Substitutional Carbon from the Perpendicular Lattice Spacing

A coherent Si:C layer on (001) silicon has its in-plane lattice parameter fixed by the substrate. Its carbon content therefore appears in the perpendicular lattice parameter, which a symmetric X-ray reflection measures. The derivation below turns the angular separation between the layer peak and the substrate peak into the substitutional carbon fraction. It has three parts: elasticity, a composition law and Bragg's law.

**1. Premises and conventions**

The z axis is the [001] growth direction, and x and y lie along [100] and [010]. The symbols are:

- a_sub: lattice parameter of the unstrained cubic silicon substrate.
- a_r: lattice parameter that the layer would have if it were free of stress (relaxed and cubic).
- a_par and a_perp: lattice parameters of the strained layer, parallel and perpendicular to the surface.
- c: substitutional carbon fraction, the number of carbon atoms on lattice sites divided by the number of all atoms on lattice sites.
- C11, C12, C44: cubic elastic constants of the layer, with the abbreviation k = C12/C11.

All lattice parameters refer to the temperature of the measurement. The premises are:

P1. The layer is coherent: a_par = a_sub along both x and y.

P2. The substrate is so thick that it stays unstrained. The layer is laterally unbounded and has uniform composition and uniform strain.

P3. The layer obeys linear elasticity with cubic symmetry. Strain is the change of length divided by the relaxed length, so tension is positive.

P4. The top surface is free of traction.

P5. The relaxed lattice parameter depends linearly on c and on no other composition variable:

a_r = a_sub (1 − β c), with β > 0. (1)

The number β is the relative lattice contraction per unit of substitutional carbon fraction. If the straight line is drawn between silicon at c = 0 and an end value a_C at c = 1, then β = (a_sub − a_C)/a_sub.

P6. The peaks obey Bragg's law without a refraction correction, and the (001) planes of layer and substrate are parallel.

**2. The in-plane strain**

The relaxed layer has the in-plane period a_r. Coherence changes this period to a_sub. By the definition of strain in P3,

e_xx = e_yy = e_par = (a_sub − a_r)/a_r. (2)

A square cell of edge a_r becomes a square cell of edge a_sub, so the in-plane shear e_xy is zero. For carbon in silicon, equation (1) gives a_r < a_sub. Hence e_par is positive, and the layer is stretched in its plane.

**3. The perpendicular strain**

For a cubic crystal with its cube edges along the axes, Hooke's law gives the three stress components that act on a plane of constant z:

σ_zz = C11 e_zz + C12 (e_xx + e_yy), (3)
σ_xz = 2 C44 e_xz,
σ_yz = 2 C44 e_yz.

Here e_xz and e_yz are tensor shear strains, which are half the engineering shear angles.

At the free surface all three components vanish. The strain is uniform by P2, so the stress is uniform too, and the components vanish throughout the layer. Since a stable crystal has C44 > 0, the shears e_xz and e_yz are zero. The cell edge along [001] therefore stays perpendicular to the surface, and the distorted cell is tetragonal.

Setting σ_zz = 0 in equation (3), with e_xx = e_yy = e_par, gives

C11 e_zz + 2 C12 e_par = 0,

e_zz = −2 k e_par. (4)

The same result follows from the elastic energy. At fixed e_par and zero shear, the energy per unit volume is

u = (C11 + C12) e_par² + ½ C11 e_zz² + 2 C12 e_par e_zz.

Its derivative with respect to e_zz is C11 e_zz + 2 C12 e_par, which vanishes at the strain in equation (4). The second derivative is C11, which is positive in a stable crystal, so this strain is the energy minimum. The layer chooses its height so that its elastic energy is lowest at the imposed width.

**4. From strain to the perpendicular lattice parameter**

The perpendicular lattice parameter is the relaxed one multiplied by 1 + e_zz. Insert equations (4) and (2):

a_perp = a_r (1 + e_zz)
= a_r − 2 k a_r e_par
= a_r − 2 k (a_sub − a_r)
= a_r + 2 k (a_r − a_sub).

The relaxed parameter in the denominator of e_par has cancelled. Now subtract a_sub from both sides:

a_perp − a_sub = (a_r − a_sub) + 2 k (a_r − a_sub) = (1 + 2 k)(a_r − a_sub).

Division by a_sub gives the central relation:

(a_perp − a_sub)/a_sub = (1 + 2 C12/C11) (a_r − a_sub)/a_sub. (5)

No expansion in small misfit was made between Hooke's law and equation (5). The linearity of (5) comes from P3 and from the cancellation of a_r.

Define the perpendicular mismatch and the elastic factor:

δ = (a_perp − a_sub)/a_sub, K = 1 + 2 C12/C11.

For C12 > 0 the factor K exceeds 1. The perpendicular mismatch is then larger in magnitude than the relaxed mismatch, because two contributions have the same sign. Carbon shrinks the relaxed cell, and the in-plane stretch shrinks the cell height further.

**5. From the lattice parameter to the carbon fraction**

Equation (1) gives (a_r − a_sub)/a_sub = −β c. Insert this into equation (5):

δ = −K β c.

Since K and β are positive, this relation can be solved for one value of c:

c = −δ/(K β) = (a_sub − a_perp)/(K β a_sub). (6)

A smaller perpendicular lattice parameter means more substitutional carbon.

The measurement fixes δ, not the composition by itself. Suppose that P5 is extended to a layer that also contains a dopant of fraction p, with a_r = a_sub (1 − β c − β_p p). The steps of sections 2 to 4 do not use the composition law, so equation (5) remains, and

β c + β_p p = −δ/K.

One value of δ then determines the weighted sum. The fraction c follows from this sum once the product β_p p is known.

**6. From the diffraction angle to the carbon fraction**

In the symmetric 004 reflection the diffracting planes are parallel to the surface. Their spacing is a_sub/4 in the substrate and a_perp/4 in the layer. With wavelength λ and Bragg angles θ_S and θ_L, Bragg's law λ = 2 d sin θ gives

sin θ_S = 2λ/a_sub, sin θ_L = 2λ/a_perp. (7)

Dividing the first equation by the second removes the wavelength:

a_perp/a_sub = sin θ_S / sin θ_L.

Let Δθ = θ_L − θ_S be the measured peak separation, counted positive when the layer peak lies at the higher Bragg angle. Then δ = sin θ_S / sin(θ_S + Δθ) − 1, and equation (6) becomes

c = [1 − sin θ_S / sin(θ_S + Δθ)] / (K β). (8)

This is the working formula. Both Bragg angles are acute, and the sine increases over acute angles. A layer with a_perp < a_sub therefore has Δθ > 0.

For small Δθ, with Δθ in radians, expand the ratio of sines to second order:

sin θ_S / sin(θ_S + Δθ) = 1 − Δθ cot θ_S + (½ + cot² θ_S) Δθ² + …

The first-order estimate of the carbon fraction is therefore

c₁ = Δθ cot θ_S / (K β). (9)

The second-order term lowers the bracket in equation (8). To this order, c₁ lies above c.

The effect of a small reading error follows from differentiating equation (8) at fixed θ_S:

dc/dΔθ = sin θ_S cos θ_L / (K β sin² θ_L). (10)

The model parameters enter through the product K β. Taking the logarithmic derivative of equation (6) at fixed δ gives

dc/c = −dβ/β − [2k/(1 + 2k)] dk/k. (11)

A relative error in β passes in full to the carbon fraction, with opposite sign. A relative error in k is reduced by the factor 2k/(1 + 2k), which is less than 1 for positive k.

**7. What changes if the layer has partly relaxed**

Premise P1 can be replaced by a degree of relaxation R, equal along x and y:

a_par = a_sub + R (a_r − a_sub).

R = 0 is the coherent layer and R = 1 is the fully relaxed layer. The in-plane strain is now

e_par = (a_par − a_r)/a_r = (1 − R)(a_sub − a_r)/a_r.

Equation (4) rests on the free surface and still holds. Repeating section 4 gives

a_perp − a_sub = [1 + 2 k (1 − R)] (a_r − a_sub). (12)

If such a layer is evaluated with the coherent formula (6), the apparent carbon fraction is

c_app = c [1 + 2 k (1 − R)] / (1 + 2 k).

For k > 0 and R between 0 and 1, excluding R = 0, this is below the true value. Relaxation that goes unnoticed is read as missing substitutional carbon.

A second measurement removes this ambiguity. An asymmetric reflection has a diffraction vector with an in-plane component, so together with the symmetric reflection it yields a_par. Equation (4), written with lattice parameters, reads

a_perp − a_r = −2 k (a_par − a_r).

Solving for a_r gives

a_r = (a_perp + 2 k a_par)/(1 + 2 k). (13)

Equation (13) does not contain R. With a_r known, equation (1) gives c = (a_sub − a_r)/(β a_sub). For a_par = a_sub this reduces to equation (6).

**8. Numerical illustration: a Si:C source-drain stressor**

A source-drain stressor is specified with 2 percent substitutional carbon. The composition is checked on a wide monitor pad of the same layer on (001) silicon, which is treated as laterally unbounded, coherent and free of other lattice-changing species.

The inputs are:

- Elastic constants: C11 = 165.64 GPa and C12 = 63.94 GPa, compiled values for silicon (Oses 2018). The model assumes that the layer has the same ratio C12/C11.
- Substrate lattice parameter: a_sub = 0.543 nm, an assumed model value.
- Contraction coefficient: β = 0.35, an assumed model value.
- X-ray wavelength: λ = 0.154 nm, given.
- Peak separation in the 004 reflection: Δθ = 0.497°, a made-up reading, with the layer peak at the higher angle.

Step 1, elastic factor. The ratio is k = 0.3860, so K = 1 + 2k = 1.772.

Step 2, Bragg angles. Equation (7) gives θ_S = 34.557°. Adding the peak separation gives θ_L = 35.054°.

Step 3, perpendicular mismatch. The ratio of sines is a_perp/a_sub = 0.98760. Hence δ = −1.24 percent, and a_perp = 0.53627 nm.

Step 4, carbon fraction. Equation (8) gives

c = 2.00 percent.

This agrees with the specified value to within half a percent of that value.

Step 5, relaxed lattice parameter. Equation (1) gives a_r = 0.53920 nm. It lies between a_perp and a_sub, as the two contributions described in section 4 require.

The next table shows how the evaluation changes the answer for the same reading.

| Evaluation | Carbon fraction (percent) |
|---|---|
| Equation (8), coherent layer | 1.999 |
| Equation (9), first order in Δθ | 2.031 |
| Elastic factor omitted, K set to 1 | 3.543 |

Omitting the elastic factor treats the coherent layer as fully relaxed and multiplies the carbon fraction by K. The first-order formula lies slightly above the full one, by 1.6 percent of the value.

The peak separation Δθ is varied in the plot of the carbon fraction, with θ_S = 34.557°, β = 0.35 and k = 0.3860 held fixed. At the marked reading the curve for the coherent layer practically meets the specified 2 percent, while the curve without the elastic factor lies well above it. The gap between the two curves widens as the peak separation grows.

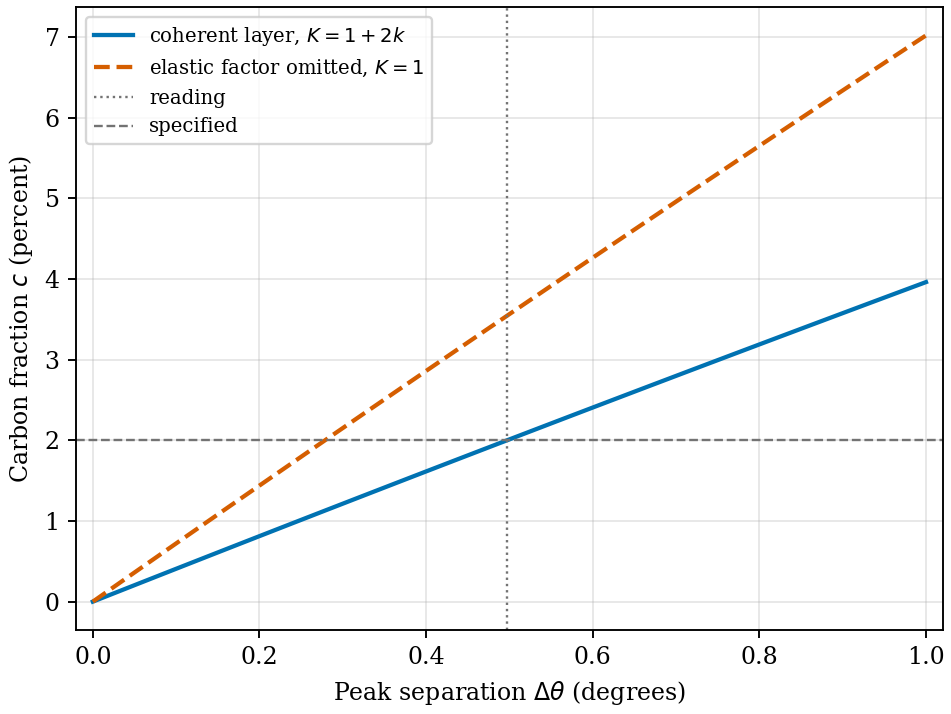

Finally, take a reading error of 0.005° in the peak separation as a given tolerance. Equation (10) turns it into an error of 0.020 percentage points in the carbon fraction. The weight of a relative error in k, from equation (11), is 0.436, while the weight of a relative error in β is 1 in magnitude. In this model the reading corresponds to a substitutional carbon fraction of 2.00 percent, conditional on the assumed β and on the silicon value of C12/C11.